## Statistical theory of inhomogeneous broadening by random defects

### Premises and conventions

An optical centre sits at the origin of a solid that contains point defects.

1. The defects are static. Each one at position $\mathbf r$ shifts the transition angular frequency by $w(\mathbf r)$, and the shifts add: $\Delta=\sum_i w(\mathbf r_i)$.
2. The $N$ defects lie independently and uniformly in a sphere of radius $R$ and volume $V$ about the centre. The limit $R\to\infty$ is taken at fixed density $n=N/V$.
3. Each centre alone has a sharp line, and all centres have equal transition strength. The normalised line shape $I(\Delta)$ is then the probability density of $\Delta$.

The Fourier convention is
$$\phi(t)=\int_{-\infty}^{\infty} I(\Delta)e^{-i\Delta t}\,d\Delta=\langle e^{-i\Delta t}\rangle,\qquad I(\Delta)=\frac1{2\pi}\int_{-\infty}^{\infty}\phi(t)e^{i\Delta t}\,dt .$$

### The transform of the line

Because the shifts add and the positions are independent, the average factorises:
$$\phi_R(t)=\left[\frac1V\int_V e^{-iw(\mathbf r)t}d^3r\right]^N=\left[1-\frac{J_R(t)}{V}\right]^{nV},\qquad J_R(t)=\int_V\left(1-e^{-iw(\mathbf r)t}\right)d^3r .$$
Suppose that $J_R(t)$ tends to a finite $J(t)$. Then $nV\ln(1-J_R/V)=-nJ_R+O(nJ_R^2/V)\to-nJ$, and
$$\boxed{\phi(t)=\exp\left[-n\int d^3r\left(1-e^{-iw(\mathbf r)t}\right)\right]}$$
where the integral is the limit over growing spheres.

### Power-law shifts

Let $w=B/r^s$ with $s>3/2$, where the bounded coefficient $B$ depends on direction. Angle brackets around functions of $B$ denote the average over directions. Put $\alpha=3/s$, so that $0<\alpha<2$.

At large $r$ the real part of the integrand falls as $r^{-2s}$, which is integrable for $s>3/2$. The imaginary part, $\sin(wt)$, falls as $r^{-s}$, which is integrable for $s>3$. For $s\le3$ the further premise $\langle B\rangle=0$ is made; it removes the term linear in $w$ from every spherical shell.

**Real part.** Substitute $u=|Bt|/r^s$. Then $r^3=|Bt|^\alpha u^{-\alpha}$, and $r^2dr$ becomes $\tfrac{\alpha}{3}|Bt|^\alpha u^{-1-\alpha}du$ once the limits are put in ascending order. Hence
$$\mathrm{Re}\,J=\frac{4\pi\alpha}{3}\langle|B|^\alpha\rangle|t|^\alpha\int_0^\infty\frac{1-\cos u}{u^{1+\alpha}}du .$$
Insert $u^{-1-\alpha}=\Gamma(1+\alpha)^{-1}\int_0^\infty y^\alpha e^{-uy}dy$. The integrand is non-negative, so the order of integration may be exchanged. With $\int_0^\infty(1-\cos u)e^{-uy}du=1/[y(1+y^2)]$,
$$\int_0^\infty\frac{1-\cos u}{u^{1+\alpha}}du=\frac1{\Gamma(1+\alpha)}\int_0^\infty\frac{y^{\alpha-1}}{1+y^2}dy=\frac{\pi}{2\Gamma(1+\alpha)\sin(\pi\alpha/2)} .$$
Since $\Gamma(1+\alpha)=\alpha\Gamma(\alpha)$,
$$\mathrm{Re}\,J=C_\alpha\langle|B|^\alpha\rangle|t|^\alpha,\qquad C_\alpha=\frac{2\pi^2}{3\,\Gamma(\alpha)\sin(\pi\alpha/2)} .$$

**Imaginary part, $\alpha\neq1$.** The same substitution leaves $\int_0^\infty u^{-1-\alpha}\sin u\,du$ for $\alpha<1$. For $\alpha>1$, $\langle B\rangle=0$ allows $\sin u$ to be replaced by $\sin u-u$. The Laplace transforms of these functions are $1/(1+y^2)$ and $-1/[y^2(1+y^2)]$. In both cases the remaining $y$ integral gives $\pi/[2\Gamma(1+\alpha)\cos(\pi\alpha/2)]$. Therefore
$$\phi(t)=\exp\left\{-nC_\alpha|t|^\alpha\left[\langle|B|^\alpha\rangle+i\,\mathrm{sgn}(t)\tan\frac{\pi\alpha}{2}\,\langle\mathrm{sgn}(B)|B|^\alpha\rangle\right]\right\}.$$
If positive and negative values of $B$ are equally distributed, the second average vanishes and
$$\phi(t)=e^{-c|t|^{3/s}},\qquad c=nC_\alpha\langle|B|^\alpha\rangle .$$

### Three line shapes

**$s=3$: Lorentzian.** Here $C_1=2\pi^2/3$. For the imaginary part, a sphere of radius $R$ sets the lower limit $\varepsilon=|Bt|/R^3$, and
$$\int_\varepsilon^\infty\frac{\sin u}{u^2}du=K-\ln\varepsilon+o(1),$$
with a constant $K$, because $\sin u/u^2-1/u$ is integrable at $u=0$. Multiply by $4\pi Bt/3$ and average. Since $\langle B\rangle=0$, the terms in $K$, $\ln|t|$ and $\ln R$ cancel, leaving $\mathrm{Im}\,J=-(4\pi t/3)\langle B\ln|B/b|\rangle$, where $b$ is any fixed positive unit of $B$. Thus $\phi=e^{-\Gamma|t|-i\Delta_0t}$ and
$$I(\Delta)=\frac1\pi\frac{\Gamma}{(\Delta-\Delta_0)^2+\Gamma^2},\qquad \boxed{\Gamma=\frac{2\pi^2}{3}n\langle|B|\rangle},\qquad \Delta_0=-\frac{4\pi n}{3}\langle B\ln|B/b|\rangle .$$
$\Gamma$ is the half width at half maximum in angular frequency. The displacement $\Delta_0$ vanishes for a symmetric distribution of $B$ and leaves the width unchanged otherwise.

**$s=2$: Holtsmark type.** For symmetric $B$, $\phi=\exp(-c|t|^{3/2})$ with $c=\tfrac{4\sqrt2}{3}\pi^{3/2}n\langle|B|^{3/2}\rangle$.

**$s=6$: one-sided Lévy line.** Take a constant $B>0$. Since $\sqrt{it}=\sqrt{|t|}\,[1+i\,\mathrm{sgn}(t)]/\sqrt2$,
$$\phi(t)=e^{-g\sqrt{it}},\qquad g=\frac{4\pi^{3/2}}{3}n\sqrt B .$$
The corresponding line is
$$I(\Delta)=\frac{g}{2\sqrt\pi}\,\Delta^{-3/2}e^{-g^2/(4\Delta)}\quad(\Delta>0),\qquad I(\Delta)=0\quad(\Delta\le0).$$
To verify this, substitute $\Delta=g^2/(4v^2)$ in its Laplace transform:
$$\int_0^\infty I(\Delta)e^{-p\Delta}d\Delta=\frac2{\sqrt\pi}\int_0^\infty e^{-v^2-q^2/v^2}dv,\qquad q=\frac{g\sqrt p}{2}.$$
Call the last integral $K_G(q)$. Differentiation followed by $v\to q/v$ gives $K_G'=-2K_G$, and $K_G(0)=\sqrt\pi/2$. The transform is therefore $e^{-2q}=e^{-g\sqrt p}$. Analytic continuation from $p>0$ to $p=it$ gives $\phi(t)$. For $B<0$ the line is reflected about $\Delta=0$.

How do the three line shapes differ? They are plotted against $\Delta/\Delta_s$, with symmetric $B$ and the scales $\Delta_3=\Gamma$ and $\Delta_2=c^{2/3}$ for the first two, and constant $B>0$ and $\Delta_6=g^2/6$ for the Lévy line. The Lorentzian and the Holtsmark-type line are symmetric about zero shift, whereas the Lévy line lies wholly at positive shifts, with a steep rise to its maximum at $\Delta=\Delta_6$ and a slow decay beyond it.

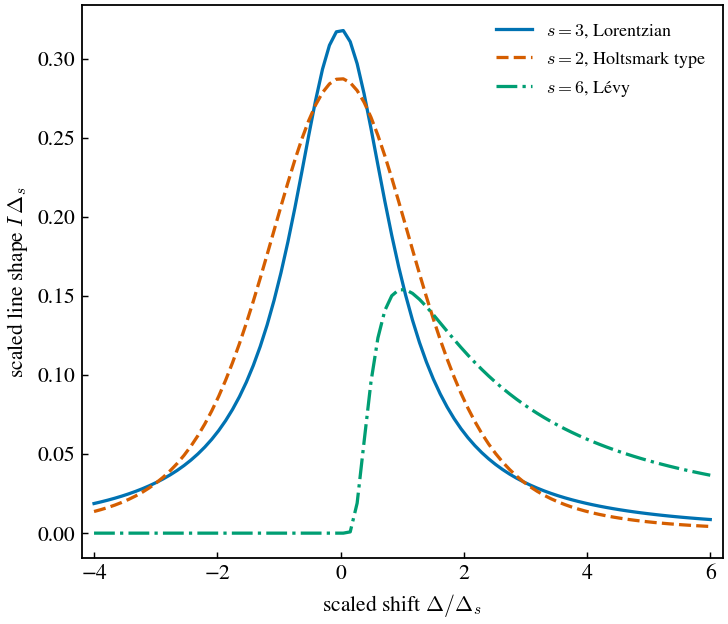

### Density scaling and the Gaussian limit

For symmetric $B$, $\phi$ depends on $n$ and $t$ through $n^{s/3}t$. The width therefore scales as $n^{s/3}$, while the shape is the same at every density. Raising the density of defects with a pure power-law shift does not produce a Gaussian.

A Gaussian follows from a different premise: $M_2=\int w^2d^3r$ is finite, and $M_1=\int w\,d^3r$ exists as a limit over spheres. Define $X=(\Delta-nM_1)/\sqrt{nM_2}$ and $\eta=w\tau/\sqrt{nM_2}$. Then
$$\langle e^{-iX\tau}\rangle=\exp\left[n\int d^3r\left(e^{-i\eta}-1+i\eta\right)\right].$$
As $n\to\infty$ at fixed $w(\mathbf r)$, $n(e^{-i\eta}-1+i\eta)\to-w^2\tau^2/(2M_2)$. Its modulus is bounded by $w^2\tau^2/(2M_2)$, so dominated convergence gives $\langle e^{-iX\tau}\rangle\to e^{-\tau^2/2}$. The line becomes Gaussian with variance $nM_2$.

For $w=B/r^3$ with $\langle B\rangle=0$ and defects excluded from $r<r_c$, $M_1=0$ and
$$M_2=4\pi\langle B^2\rangle\int_{r_c}^\infty\frac{dr}{r^4}=\frac{4\pi\langle B^2\rangle}{3r_c^3}.$$

### Illustration: Eu³⁺ line width in a yttrium silicate oxide

Consider a model gate oxide of composition Y₂SiO₅ in which Eu³⁺ replaces a fraction $x$ of the yttrium. Each Eu³⁺ ion is an optical centre, and the other Eu³⁺ ions are the defects that shift its line. The sites are treated as a continuum that fills three-dimensional space, with an assumed yttrium site density $N_Y$ of 2 × 10²² cm⁻³, so $n=xN_Y$.

The energy shift is assumed to be
$$\hbar w=\frac{a(1-3\cos^2\theta)}{r^3},$$
with an assumed strength $a$ of 0.04 meV nm³. Its directional mean is zero. With $\mu=\cos\theta$, the mean modulus is
$$\hbar\langle|B|\rangle=a\int_0^1|1-3\mu^2|\,d\mu=2a\int_0^{1/\sqrt3}(1-3\mu^2)\,d\mu=\frac{4a}{3\sqrt3},$$
where the second step uses $\int_0^1(1-3\mu^2)d\mu=0$. The full width at half maximum in energy is
$$2\hbar\Gamma=\frac{16\pi^2}{9\sqrt3}\,xN_Ya .$$

| Eu fraction $x$ (%) | $n$ (cm⁻³) | Full width $2\hbar\Gamma$ (meV) |
|---|---|---|
| 0.1 | 2.00 × 10¹⁹ | 0.00810 |
| 0.3 | 6.00 × 10¹⁹ | 0.0243 |
| 1 | 2.00 × 10²⁰ | 0.0810 |

The model width is proportional to the Eu³⁺ concentration, with a slope of 0.0810 meV per percent of yttrium replaced.